The Kohn–Luttinger term without a continuum: a degenerate shell and square H₄

Second-order perturbation theory at finite temperature contains terms whose energy denominator is zero. At fixed mean particle number and low temperature they reduce to the variance of the self-energy over the Fermi surface, provided that the levels at the Fermi energy form a continuum. If the Fermi level is a degenerate shell instead, a second term of this kind survives, and it does so even when that variance vanishes.

1. Second order at fixed mean particle number

Let H = H₀ + V, with

H₀ = ∑_p ε_p a†_p a_p,  V = (1/4) ∑_pqrs ⟨pq||rs⟩ a†_p a†_q a_s a_r.

The indices label orthonormal spin orbitals, and ⟨pq||rs⟩ = ⟨pq|rs⟩ − ⟨pq|sr⟩. The levels ε_p depend neither on the temperature T nor on the chemical potential μ. Temperature is measured in energy units, so that β = 1/T. The grand canonical average with H₀ is written ⟨…⟩₀, and the occupations are f_p = 1/[exp(β(ε_p − μ)) + 1].

Wick's theorem splits the interaction into three parts:

V = Ω₁ + ∑_pq σ_pq (a†_p a_q − f_p δ_pq) + W,  (1)

Ω₁ = (1/2) ∑_pq ⟨pq||pq⟩ f_p f_q,  σ_pq = ∑_r ⟨pr||qr⟩ f_r.

Here Ω₁ is the first-order grand potential, σ is the first-order self-energy, and W is the two-body remainder with all its internal contractions removed. A rotation among orbitals of equal energy leaves H₀ unchanged, so we choose the orbitals to make σ diagonal within each degenerate level.

With δV = V − Ω₁, the second cumulant of the partition function gives

Ω₂ = −(1/2) ∫₀^β ⟨exp(τH₀) δV exp(−τH₀) δV⟩₀ dτ.

A process that raises the unperturbed energy by Δ carries the factor exp(−τΔ), whose integral is

D(Δ) = [1 − exp(−βΔ)]/Δ,  D(0) = β.

The cross terms between W and the one-body part of (1) vanish, because they would need a contraction inside W. Hence

Ω₂ = −(1/2) ∑_pq |σ_pq|² f_p(1 − f_q) D(ε_q − ε_p)
  − (1/8) ∑_pqrs |⟨pq||rs⟩|² f_p f_q (1 − f_r)(1 − f_s) D(ε_r + ε_s − ε_p − ε_q).  (2)

A process and its reverse contribute equally: their occupation factors differ by exp(−βΔ), and exp(−βΔ)D(−Δ) = D(Δ). The terms with Δ = 0 in the first sum make up the anomalous term of Kohn and Luttinger,

−(β/2) ∑_p σ_pp² f_p(1 − f_p).  (3)

At a given mean particle number N, the free energy F is the stationary value of Ω + μN with respect to μ. Let μ₀ solve N₀(μ₀) = N, where N₀ = ∑_p f_p, and put μ = μ₀ + μ₁ with μ₁ of first order. Since ∂Ω₀/∂μ = −N₀, the second-order part of Ω + μN is

Ω₂ + μ₁ ∂Ω₁/∂μ − (1/2) μ₁² ∂N₀/∂μ.

It is stationary at μ₁ = (∂Ω₁/∂μ)/(∂N₀/∂μ), which gives

F₂ = Ω₂ + (∂Ω₁/∂μ)²/(2 ∂N₀/∂μ),  (4)

with everything evaluated at μ₀. Define the weights w_p = ∂f_p/∂μ = βf_p(1 − f_p). Then ∂N₀/∂μ = ∑_p w_p and ∂Ω₁/∂μ = ∑_p w_p σ_pp, so μ₁ is the weighted mean of σ_pp. The last term of (4) completes the square in (3), and the two together are

A₁ = −(1/2) ∑_p w_p (σ_pp − μ₁)².  (5)

2. Where the continuum enters

Equations (2) to (5) hold for any spectrum. Now take one band of a translationally invariant system, in which σ is diagonal, and let the volume go to infinity before T goes to zero. Assume that sums over levels then become integrals with bounded densities, and that σ and the density of spin orbitals g(ε) are continuous at the Fermi energy E_F, with g(E_F) > 0. Extensive quantities are understood per unit volume in this limit.

The premise is used twice. First, w_p tends to δ(ε_p − E_F), so that

A₁ → −(1/2) g(E_F) Var(σ),  (6)

where the variance is taken over the Fermi surface with the weight δ(ε_p − E_F). It is zero if and only if σ is constant on that surface.

Second, the premise disposes of the terms with Δ = 0 in the two-body sum of (2). Let the density of |⟨pq||rs⟩|², per unit of each of the four energies, be bounded by ρ. A particle–hole pair of energy ω has the phase space

∫ f(ε)[1 − f(ε + ω)] dε = ω/[1 − exp(−βω)].

At Δ = 0 the two pairs have energies ω and −ω, and their joint phase space is

∫ ω² dω/[4 sinh²(βω/2)] = (2π²/3) T³,

with ω running over the whole real axis. To leading order in η/T, the terms with |Δ| < η therefore contribute at most

(1/8) ρ · β · 2η · (2π²/3) T³ = (π²/6) ρηT²

in magnitude. This vanishes with η, so in the continuum (6) is the whole contribution of zero denominators. The argument needs a bounded ρ, whereas a degenerate level puts a delta function into the density.

3. The correction for a degenerate shell

Let the system be finite, and let a shell S of d spin orbitals with the common energy ε_S hold n electrons on average, with 0 < n < d. Let G be the distance from ε_S to the nearest other level, and take βG ≫ 1. Up to terms that fall exponentially with βG, the occupation is 1 below the shell, 0 above it, and ν = n/d within it. Equation (5) becomes

A₁ = −(β/2) ν(1 − ν) ∑_(p∈S) (σ_pp − μ₁)².  (7)

This has the form of (6), with βdν(1 − ν) in place of g(E_F) and with the variance taken over the shell.

In the two-body sum, an occupation factor survives if ε_p and ε_q are at most ε_S while ε_r and ε_s are at least ε_S. The further condition Δ = 0 then forces all four orbitals into the shell. Each such term has the occupation factor ν²(1 − ν)² and D = β, so the correction is

A₂ = −(β/8) ν²(1 − ν)² ∑_(pqrs∈S) |⟨pq||rs⟩|² = −(β/2) ⟨W_S²⟩₀.  (8)

Here W_S is the part of W with all four indices in the shell. The second form follows because W_S commutes with H₀, which makes its correlation function independent of τ. The terms of (2) with Δ ≠ 0 tend to a constant R, the regular part, and therefore

F₂ = A₁ + A₂ + R,  (9)

up to exponentially small terms.

The correction A₂ is negative unless every two-body matrix element within the shell vanishes. A symmetry that makes σ constant over the shell removes A₁ but imposes no such condition. The shift of μ does not remove A₂ either, since μ couples to the number operator N̂, a one-body operator, and ⟨W N̂⟩₀ = 0.

4. Square H₄

Model the molecule by four fixed atoms j = 1, …, 4 on a square, each with one orthonormal orbital. Let the hopping along the edges be −t and the repulsion on one atom be U, with t and U positive:

H₀ = −t ∑_jα (c†_jα c_(j+1)α + c†_(j+1)α c_jα),  V = U ∑_j n_j↑ n_j↓.

The index j is cyclic, α is the spin, and n_jα = c†_jα c_jα. The orbitals have amplitudes exp(ikj)/2 and energies −2t cos k. Thus k = 0 lies at −2t, the pair k = ±π/2 at zero, and k = π at 2t. For N = 4 this symmetric spectrum gives μ₀ = 0 at every temperature. The pair is the open shell, with d = 4, ν = 1/2 and G = 2t.

Each atom has the mean occupation 1/2 per spin, so (1) reads

V = U + (U/2)(N̂ − 4) + W,  W = U ∑_j (n_j↑ − 1/2)(n_j↓ − 1/2).  (10)

The self-energy is U/2 times the unit matrix. At low temperature the anomalous term (3) is −βU²/8, and the last term of (4) is +βU²/8. They cancel, and A₁ = 0.

The two-body matrix elements have the magnitude U/4 for opposite spins with total k conserved modulo 2π, and are zero otherwise. Four spin arrangements contribute, so the second sum of (2) becomes a sum over the wave numbers k₁ + k₂ = k₃ + k₄ with the prefactor −4(1/8)(U/4)² = −U²/32. A process that involves an odd number of shell orbitals cannot conserve k. The surviving processes with Δ ≥ 0 are these:

Process | Δ | Number of terms | Occupation factor
shell, shell → shell, shell | 0 | 8 | 1/16
0, 0 → shell, shell | 4t | 2 | 1/4
shell, shell → π, π | 4t | 2 | 1/4
0, shell → π, shell | 4t | 8 | 1/4
0, 0 → π, π | 8t | 1 | 1

The first row gives A₂. The others, doubled to include their reverses, give R:

A₂ = −(U²/32)(8/16) β = −βU²/64,  (11)

R = −(U²/32) · 2 · [3/(4t) + 1/(8t)] = −7U²/(128t).  (12)

Their ratio is A₂/R = 2t/(7T). It does not contain U, so weakening the interaction does not reduce the correction relative to the regular part.

5. Summing the shell term to all orders

The substitution c_jα → (−1)^j c†_jα leaves H₀ and W unchanged and turns N̂ into 8 − N̂. By (10), the mean number is therefore 4 at μ = U/2 for every U and T. The part of the free energy beyond first order is then

F_c = F − F₀ − U = −T ln[Tr exp(−β(H₀ + W))/Tr exp(−βH₀)],  (13)

where F₀ is the unperturbed free energy and the traces run over all 2⁸ states.

Let U/t and T/t tend to zero at fixed βU. The traces reduce to the 16 states with k = 0 full and k = π empty, and first-order degenerate perturbation theory gives their energies. Choose the real shell orbitals x, with amplitudes (1, 0, −1, 0)/√2, and y, with amplitudes (0, 1, 0, −1)/√2. Within these 16 states, n_jα − 1/2 acts as (n_xα − 1/2)/2 on atoms 1 and 3, and as (n_yα − 1/2)/2 on atoms 2 and 4. Hence

W_S = (U/2)[(n_x↑ − 1/2)(n_x↓ − 1/2) + (n_y↑ − 1/2)(n_y↓ − 1/2)].

Each orbital contributes −U/8 when singly occupied and +U/8 when empty or full. This gives ⟨W_S²⟩₀ = U²/32, so that the second form of (8) reproduces (11). The two orbitals are independent, and (13) reduces to

φ = −2T ln cosh ξ = A₂ (1 − ξ²/6 + …),  ξ = βU/8.  (14)

Thus A₂ is the leading term of a function of βU. The zeros of cosh ξ nearest to the origin are ±iπ/2, so the series converges for T > U/(4π) and diverges below that temperature.

As T → 0, φ tends to −U/4, and the ground-state energy to first order is −4t + U − U/4 = −4t + 3U/4. The growth of A₂ as 1/T therefore stands for an energy of first order in U. The term Ω₁ averages over all occupations of the shell, whereas the lowest states keep one electron in x and one in y.

A term proportional to β remains if the molecule is given precisely four electrons. Of the six shell states then allowed, four have W_S = −U/4 and two have W_S = +U/4. Their variance is U²/16 − U²/144 = U²/18, and the second cumulant contributes −βU²/36 in place of (11).

6. Size of the correction

Take the assumed model parameters t = 3 eV and U = 6 eV; all the following values belong to this model. The regular part is R = −0.656 eV. The correction equals it at T = 0.857 eV and exceeds it in magnitude at lower temperatures. The series (14) converges above T = 0.477 eV.

The table compares the correction with its sum φ and with F_c, obtained from (13) by diagonalising H₀ + W. All entries are in eV.

T | A₂ | φ | A₂ + R | φ + R | F_c
1 | −0.562 | −0.517 | −1.22 | −1.17 | −1.20
0.5 | −1.12 | −0.855 | −1.78 | −1.51 | −1.55
0.1 | −5.62 | −1.36 | −6.28 | −2.02 | −2.21
0.025 | −22.5 | −1.47 | −23.2 | −2.12 | −2.42

Since the variance of σ is zero, the continuum result would leave R as the whole second order. At T = 1 eV this accounts for 55 percent of F_c. At the same temperature the low-temperature form A₂ + R differs from F_c by 1.5 percent.

The last two rows lie outside the range of convergence of (14), and there φ + R is closer to F_c than A₂ + R is. At T = 0.025 eV the correction is 34 times the regular part and 15 times the sum φ whose expansion it begins. Equation (11) is the second-order shell term whenever T ≪ 2t, and it is the first term of a convergent series for the shell when, in addition, T > U/(4π).

The second-order form A₂ + R lies close to F_c near T = 1 eV but falls away as −1/T on cooling, whereas φ + R stays near F_c even below T = U/(4π), and R alone misses most of F_c there. The figure shows these quantities against temperature for t = 3 eV and U = 6 eV.

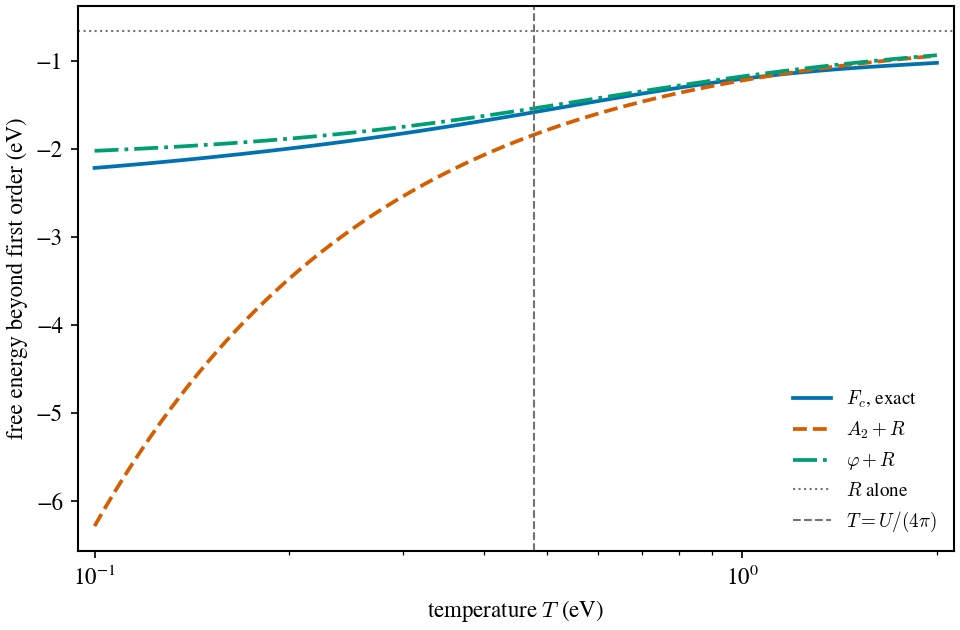

